\section*{Lattice electric field gradient in hcp and tetragonal crystals}

I consider a static crystal of identical point ions of charge $Ze$, with $e>0$, in a rigid uniform background that makes it neutral. A cell of volume $\Omega$ holds $N$ ions at positions $\boldsymbol\tau_\alpha$, so the ion density is $n=N/\Omega$. The vector $\mathbf R$ runs over all ion positions, one of which is the origin. The vector $\mathbf G$ runs over the reciprocal lattice, and $S(\mathbf G)=\sum_\alpha e^{-i\mathbf G\cdot\boldsymbol\tau_\alpha}$. A prime on a sum omits the zero vector.

I use SI units and write the electrostatic potential as $K\psi$, with $K=Ze/(4\pi\varepsilon_0)$, so that
\begin{equation}\label{eq:poisson}
\nabla^2\psi=-4\pi\Big[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-n\Big].
\end{equation}
I require $\psi$ to have the period of the lattice and zero mean, which excludes macroscopic fields from a sample surface. The ion at the origin feels $\psi-1/r$, and I define
\begin{equation}\label{eq:def}
T_{ij}=\partial_i\partial_j\Big(\psi-\frac1r\Big)_{\mathbf r=0},\qquad
t_{ij}=T_{ij}-\tfrac13\delta_{ij}\operatorname{tr}T,\qquad
V_{ij}=Kt_{ij}.
\end{equation}
The traceless tensor $V_{ij}$ is the lattice electric field gradient. With this sign convention a positive charge on the $z$ axis contributes positively to $V_{zz}$.

\subsection*{Problem 1. The Ewald potential}

Write the solution of \eqref{eq:poisson} as two absolutely convergent sums.

\paragraph{Solution.}
For any $\eta>0$ I split $1/r$ into $\operatorname{erfc}(\eta r)/r$ and $\operatorname{erf}(\eta r)/r$. The first part I sum in real space. The second is the potential of the unit Gaussian charge $\eta^3\pi^{-3/2}e^{-\eta^2r^2}$, whose Fourier transform is $e^{-G^2/4\eta^2}$. The background cancels the $\mathbf G=0$ component of the array of Gaussians, and Poisson's equation multiplies each remaining component by $4\pi/G^2$. The real-space sum has the mean value $4\pi n\int_0^\infty r\operatorname{erfc}(\eta r)\,dr=\pi n/\eta^2$, which I subtract:
\begin{equation}\label{eq:ewald}
\psi(\mathbf r)=\sum_{\mathbf R}\frac{\operatorname{erfc}(\eta|\mathbf r-\mathbf R|)}{|\mathbf r-\mathbf R|}
+\frac{4\pi}{\Omega}{\sum_{\mathbf G}}'S(\mathbf G)\frac{e^{-G^2/4\eta^2}}{G^2}e^{i\mathbf G\cdot\mathbf r}
-\frac{\pi n}{\eta^2}.
\end{equation}
Two periodic solutions of \eqref{eq:poisson} differ by a periodic harmonic function, which is a constant. The zero mean fixes that constant, so \eqref{eq:ewald} is independent of $\eta$.

\subsection*{Problem 2. Second derivatives at an ion}

Find $T_{ij}$ from \eqref{eq:ewald}.

\paragraph{Solution.}
For a radial function $f$ the chain rule gives $\partial_i\partial_jf=x_ix_jC-\delta_{ij}B$, with $B=-f'/r$ and $C=-B'/r$. For $f=\operatorname{erfc}(\eta r)/r$ I obtain
\begin{equation}\label{eq:BC}
\begin{aligned}
B(r)&=\frac{\operatorname{erfc}(\eta r)}{r^3}+\frac{2\eta}{\sqrt\pi}\frac{e^{-\eta^2r^2}}{r^2},\\
C(r)&=\frac{3\operatorname{erfc}(\eta r)}{r^5}+\frac{2\eta}{\sqrt\pi}\Big(\frac{3}{r^4}+\frac{2\eta^2}{r^2}\Big)e^{-\eta^2r^2}.
\end{aligned}
\end{equation}
The term $\mathbf R=0$ combines with the subtracted $1/r$ into a smooth function,
\begin{equation}
-\frac{\operatorname{erf}(\eta r)}{r}=-\frac{2\eta}{\sqrt\pi}+\frac{2\eta^3}{3\sqrt\pi}r^2+O(r^4).
\end{equation}
Each plane wave yields a factor $-G_iG_j$, and pairing $\mathbf G$ with $-\mathbf G$ leaves the real part of $S$. Hence
\begin{equation}\label{eq:T}
\begin{aligned}
T_{ij}={}&{\sum_{\mathbf R}}'\big[R_iR_jC(R)-\delta_{ij}B(R)\big]+\frac{4\eta^3}{3\sqrt\pi}\delta_{ij}\\
&-\frac{4\pi}{\Omega}{\sum_{\mathbf G}}'\operatorname{Re}S(\mathbf G)\,\frac{G_iG_j}{G^2}e^{-G^2/4\eta^2}.
\end{aligned}
\end{equation}

\subsection*{Problem 3. The trace and the background}

Evaluate $\operatorname{tr}T$, find $t_{ij}$, and identify the contribution of the background.

\paragraph{Solution.}
From \eqref{eq:BC} I find $r^2C-3B=4\eta^3e^{-\eta^2r^2}/\sqrt\pi$. The trace of the second term in \eqref{eq:T} is this same expression at $r=0$, so it completes the real-space sum:
\begin{equation}
\operatorname{tr}T=\frac{4\eta^3}{\sqrt\pi}\sum_{\mathbf R}e^{-\eta^2R^2}
-\frac{4\pi}{\Omega}{\sum_{\mathbf G}}'\operatorname{Re}S(\mathbf G)\,e^{-G^2/4\eta^2}.
\end{equation}
By the Poisson summation formula the first term equals $(4\pi/\Omega)\sum_{\mathbf G}S(\mathbf G)e^{-G^2/4\eta^2}$, with $\mathbf G=0$ included. All other terms cancel, and $S(0)=N$ gives
\begin{equation}\label{eq:trace}
\operatorname{tr}T=4\pi n,\qquad T_{ij}=t_{ij}+\frac{4\pi n}{3}\delta_{ij}.
\end{equation}
Removing the trace from \eqref{eq:T} eliminates $B$ and the self term:
\begin{equation}\label{eq:t}
\begin{aligned}
t_{ij}={}&{\sum_{\mathbf R}}'\Big(R_iR_j-\tfrac13R^2\delta_{ij}\Big)C(R)\\
&-\frac{4\pi}{\Omega}{\sum_{\mathbf G}}'\operatorname{Re}S(\mathbf G)\Big(\frac{G_iG_j}{G^2}-\tfrac13\delta_{ij}\Big)e^{-G^2/4\eta^2}.
\end{aligned}
\end{equation}
Since the result is independent of $\eta$, I may let $\eta\to0$, which sends the reciprocal sum to zero. With $R^5C(R)/3=w(\eta R)$ this leaves
\begin{equation}\label{eq:sphere}
\begin{aligned}
t_{ij}&=\lim_{\eta\to0}{\sum_{\mathbf R}}'\frac{3R_iR_j-R^2\delta_{ij}}{R^5}\,w(\eta R),\\
w(x)&=\operatorname{erfc}x+\frac{2x}{\sqrt\pi}\Big(1+\frac{2x^2}{3}\Big)e^{-x^2}.
\end{aligned}
\end{equation}
As $w(0)=1$, this is the sum over the bare ions with a smooth spherical cutoff. The ions, summed in this way, supply the whole traceless part, and the background supplies the isotropic term in \eqref{eq:trace}.

\subsection*{Problem 4. Site symmetry}

Show that $t_{ij}$ vanishes at a cubic site and has one independent component on a threefold or fourfold axis.

\paragraph{Solution.}
A rotation $Q$ that maps the crystal onto itself and fixes the site leaves $\psi$ unchanged, by the uniqueness found in Problem 1. Therefore $QtQ^{\mathsf T}=t$. Every cubic point group contains the twofold rotations about the cube axes, which force the off-diagonal elements to zero. It also contains a threefold rotation about a body diagonal, which makes the diagonal elements equal. Their sum is zero, so $t_{ij}=0$.

A rotation by $\theta$ about $z$ turns the pair $(t_{xz},t_{yz})$ by $\theta$ and the pair $(t_{xx}-t_{yy},2t_{xy})$ by $2\theta$. For $\theta=2\pi/3$ or $\pi/2$ neither angle is a multiple of $2\pi$, so both pairs vanish. With $a$ the basal lattice constant I can then write
\begin{equation}\label{eq:axial}
V_{xx}=V_{yy}=-\tfrac12V_{zz},\qquad
V_{zz}=\frac{Ze}{4\pi\varepsilon_0a^3}\,q,\qquad q=a^3t_{zz}.
\end{equation}
Because $t_{zz}$ scales as an inverse length cubed, $q$ for the hcp and face-centred tetragonal (fct) structures is a function of the axial ratio $\gamma=c/a$.

\subsection*{Problem 5. A sum over layers}

Both structures are stacks of plane lattices with cell area $A$. Layer $l$ lies at $z=lc/2$ and has the lateral shift $\mathbf s_l=0$ for even $l$ and $\mathbf s_l=\mathbf s$ for odd $l$. Find $t_{zz}$ in a form that displays its dependence on $c$.

\paragraph{Solution.}
Here $\Omega=Ac$ and $n=2/(Ac)$. By \eqref{eq:trace},
\begin{equation}\label{eq:lateral}
t_{zz}=\frac{8\pi n}{3}-(T_{xx}+T_{yy}),
\end{equation}
so the lateral derivatives suffice. I expand $\psi=\sum_{\mathbf g}\psi_{\mathbf g}(z)e^{i\mathbf g\cdot\boldsymbol\rho}$, where $\boldsymbol\rho=(x,y)$ and $\mathbf g$ runs over the reciprocal lattice of a layer. The background enters the component $\mathbf g=0$, which has no lateral derivative. For $\mathbf g\ne0$, equation \eqref{eq:poisson} and its bounded solution are
\begin{equation}
\begin{aligned}
\psi_{\mathbf g}''-g^2\psi_{\mathbf g}&=-\frac{4\pi}{A}\sum_l\delta(z-lc/2)\,e^{-i\mathbf g\cdot\mathbf s_l},\\
\psi_{\mathbf g}(z)&=\frac{2\pi}{Ag}\sum_le^{-g|z-lc/2|}e^{-i\mathbf g\cdot\mathbf s_l}.
\end{aligned}
\end{equation}
I treat the layer $l=0$ in real space. The two-dimensional Laplacian of $1/\rho$ is $1/\rho^3$, so the other ions of that layer contribute to $T_{xx}+T_{yy}$ the convergent sum $M=\sum'_{\boldsymbol\rho}\rho^{-3}$.

For the remaining layers the lateral Laplacian gives a factor $-g^2$. With $u=gc/2$ and $\sigma_{\mathbf g}=\cos(\mathbf g\cdot\mathbf s)$, the even and odd layers form two geometric series:
\begin{equation}
\sum_{l\ne0}e^{-|l|u}\cos(\mathbf g\cdot\mathbf s_l)
=\frac{2e^{-2u}+2\sigma_{\mathbf g}e^{-u}}{1-e^{-2u}}
=\frac{e^{-u}+\sigma_{\mathbf g}}{\sinh u}.
\end{equation}
Inserting both contributions in \eqref{eq:lateral}, I get
\begin{equation}\label{eq:layer}
t_{zz}=\frac{16\pi}{3Ac}-M+\frac{2\pi}{A}{\sum_{\mathbf g}}'g\,\frac{e^{-gc/2}+\sigma_{\mathbf g}}{\sinh(gc/2)}.
\end{equation}
At fixed layer geometry $M$ is constant, and termwise differentiation gives
\begin{equation}\label{eq:slope}
\frac{\partial t_{zz}}{\partial c}=-\frac{16\pi}{3Ac^2}-\frac{\pi}{A}{\sum_{\mathbf g}}'g^2\,\frac{1+\sigma_{\mathbf g}\cosh(gc/2)}{\sinh^2(gc/2)}.
\end{equation}
For the same stack, the Ewald form \eqref{eq:t} is evaluated with $\mathbf G=\mathbf g+(2\pi m/c)\hat{\mathbf z}$ and $\operatorname{Re}S=1+(-1)^m\sigma_{\mathbf g}$, where $m$ is an integer.

\subsection*{Problem 6. The sum within a layer}

Evaluate $M$ for square and triangular lattices of nearest-neighbour distance $b$.

\paragraph{Solution.}
The squared distances are $b^2(h^2+k^2)$ and $b^2(h^2+hk+k^2)$, with integers $h$ and $k$. By Jacobi's two-square theorem and its counterpart for the triangular form, a positive integer $\nu$ is represented $4\sum_{d|\nu}\chi_4(d)$ and $6\sum_{d|\nu}\chi_3(d)$ times, respectively. Here $\chi_4$ repeats the values $1,0,-1,0$ and $\chi_3$ repeats $1,-1,0$, starting at $d=1$. Writing $\nu$ as $d$ times a second integer factorises the sums:
\begin{equation}\label{eq:M}
M_{\rm sq}=\frac{4\zeta(3/2)L_4}{b^3},\qquad
M_{\rm tri}=\frac{6\zeta(3/2)L_3}{b^3},\qquad
L_p=\sum_{d=1}^\infty\frac{\chi_p(d)}{d^{3/2}}.
\end{equation}
I insert $d^{-3/2}=(4/\sqrt\pi)\int_0^\infty y^2e^{-y^2d}\,dy$ and sum the geometric series under the integral:
\begin{equation}
L_4=\frac{4}{\sqrt\pi}\int_0^\infty\frac{y^2\,dy}{2\cosh y^2},\qquad
L_3=\frac{4}{\sqrt\pi}\int_0^\infty\frac{y^2\,dy}{1+2\cosh y^2}.
\end{equation}
Quadrature gives $b^3M_{\rm sq}=9.03362$ and $b^3M_{\rm tri}=11.03418$.

\subsection*{Problem 7. The hcp crystal near the ideal ratio}

Find $V_{zz}$ to first order in $\gamma-\gamma_0$, where $\gamma_0=\sqrt{8/3}=1.6330$.

\paragraph{Solution.}
The layers are triangular with $b=a$ and $A=\sqrt3a^2/2$. For primitive vectors $\mathbf a_1$ and $\mathbf a_2$ at an angle $\pi/3$, the shift is $\mathbf s=(\mathbf a_1+\mathbf a_2)/3$, and
\begin{equation}
g=\frac{4\pi}{\sqrt3\,a}\sqrt{h^2-hk+k^2},\qquad
\sigma_{\mathbf g}=\cos\frac{2\pi(h+k)}{3}.
\end{equation}
Each ion lies on a threefold axis, so \eqref{eq:axial} applies. The two ions of the cell are related by inversion and have the same tensor.

At $\gamma_0$ the three terms of \eqref{eq:layer}, multiplied by $a^3$, give
\begin{equation}
q(\gamma_0)=11.84769-11.03418-0.80675=0.00676.
\end{equation}
As a check I evaluate \eqref{eq:t} with $\eta a=2$. Its real-space part is $0.00026$ and its reciprocal part is $0.00650$, with the same total $0.00676$.

At this ratio the twelve nearest neighbours all lie at distance $a$. With $\vartheta$ the polar angle, the six in the plane have $3\cos^2\vartheta-1=-1$, and the other six have $3\cos^2\vartheta-1=+1$. They cancel in \eqref{eq:sphere}, so $q(\gamma_0)$ comes from the more distant ions.

Equation \eqref{eq:slope} gives $dq/d\gamma=a^4\,\partial t_{zz}/\partial c=-4.4290$ at $\gamma_0$. My result for hcp is therefore
\begin{equation}\label{eq:hcp}
V_{zz}=\frac{Ze}{4\pi\varepsilon_0a^3}\Big[0.00676-4.4290\,(\gamma-\gamma_0)+O\big((\gamma-\gamma_0)^2\big)\Big].
\end{equation}
The linear expression in the bracket is positive below $\gamma=1.6345$ and negative above it. At $\gamma=1.6$ it equals $0.1529$, against $0.1524$ from the full sum \eqref{eq:layer}.

\subsection*{Problem 8. Face-centred tetragonal indium}

Find the lattice field gradient of a point-ion model of indium with the given ratio $c/a=1.076$, referred to the face-centred cell. Take the assumed parameters $Z=3$ and $a=0.46$~nm. Compare the result with the term linear in the distortion and with the isotropic term.

\paragraph{Solution.}
The (001) layers are square with $b=a/\sqrt2$ and $A=a^2/2$, and $\mathbf s$ points to the centre of a square. Thus
\begin{equation}
g=\frac{2\sqrt2\,\pi}{a}\sqrt{h^2+k^2},\qquad
\sigma_{\mathbf g}=(-1)^{h+k},\qquad
a^3M=2^{3/2}\cdot4\zeta(3/2)L_4.
\end{equation}
Each ion lies on a fourfold axis. With $u_{hk}=\sqrt2\,\pi\gamma\sqrt{h^2+k^2}$, equation \eqref{eq:layer} becomes
\begin{equation}\label{eq:fct}
q(\gamma)=\frac{32\pi}{3\gamma}-a^3M
+8\sqrt2\,\pi^2{\sum_{h,k}}'\sqrt{h^2+k^2}\;\frac{e^{-u_{hk}}+(-1)^{h+k}}{\sinh u_{hk}}.
\end{equation}
The lattice is face-centred cubic at $\gamma=1$ and body-centred cubic at $\gamma=1/\sqrt2$, so by Problem 4 this function vanishes at both ratios. The expansion about $\gamma=1$ has no constant term, and \eqref{eq:slope} gives
\begin{equation}\label{eq:fctlin}
q(\gamma)=-3.1649\,(\gamma-1)+O\big((\gamma-1)^2\big).
\end{equation}

At $\gamma=1.076$ the three terms of \eqref{eq:fct} give
\begin{equation}
q=31.14342-25.55094-5.93058=-0.3381.
\end{equation}
The Ewald form \eqref{eq:t} with $\eta a=2.5$ has the real-space part $-0.3131$ and the reciprocal part $-0.0249$, with the same total $-0.3381$. The linear term of \eqref{eq:fctlin} gives $-0.2405$, which is 71 per cent of the full value, so I use the full sum.

The full sum \eqref{eq:fct}, plotted against $\gamma$ at fixed $a$, passes through zero at the body-centred and face-centred cubic ratios and changes sign once more between them. The linear term of \eqref{eq:fctlin} follows it only close to $\gamma=1$, and at the indium ratio $\gamma=1.076$ the full curve already lies well below that line.

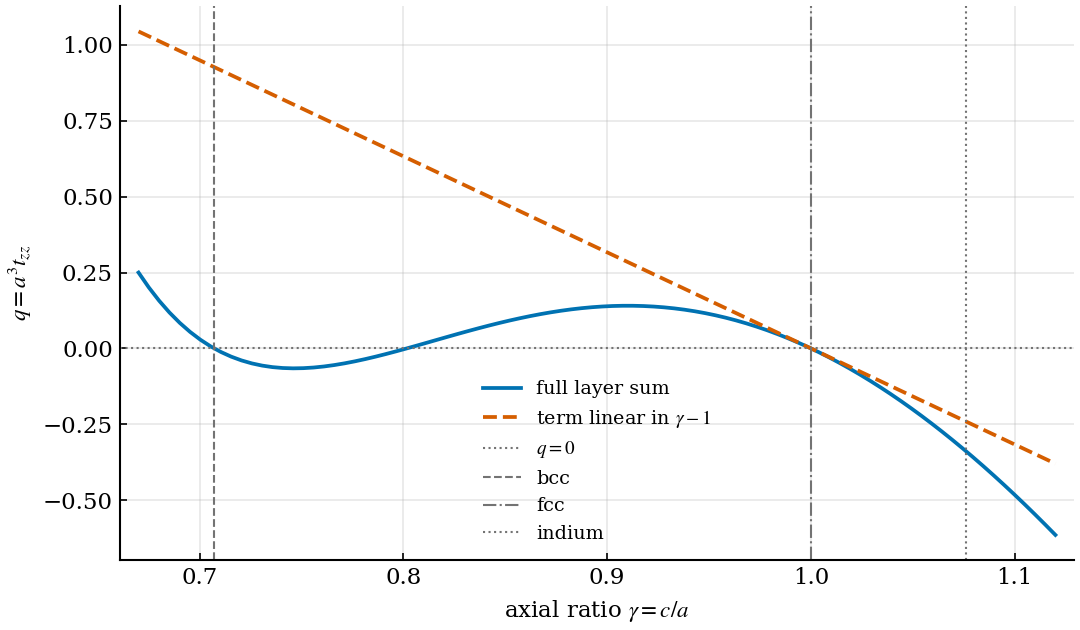

The assumed $Z$ and $a$ set the scale $Ze/(4\pi\varepsilon_0a^3)=44.38$~V/nm$^2$. Then \eqref{eq:axial} yields
\begin{equation}
V_{zz}=-15.0\ \mathrm{V/nm^2},\qquad
V_{xx}=V_{yy}=7.50\ \mathrm{V/nm^2}.
\end{equation}
With $n=4/(\gamma a^3)$, the background adds to each diagonal element of $KT_{ij}$ the amount
\begin{equation}
\frac{4\pi nK}{3}=\frac{Zen}{3\varepsilon_0}=691.1\ \mathrm{V/nm^2}.
\end{equation}
The full second derivative is thus $KT_{zz}=676.1$~V/nm$^2$, opposite in sign to its traceless part. For static point ions in a rigid uniform background, with the assumed charge and lattice constant, the model of indium has an axially symmetric field gradient with its principal axis along $c$ and $V_{zz}=-15.0$~V/nm$^2$.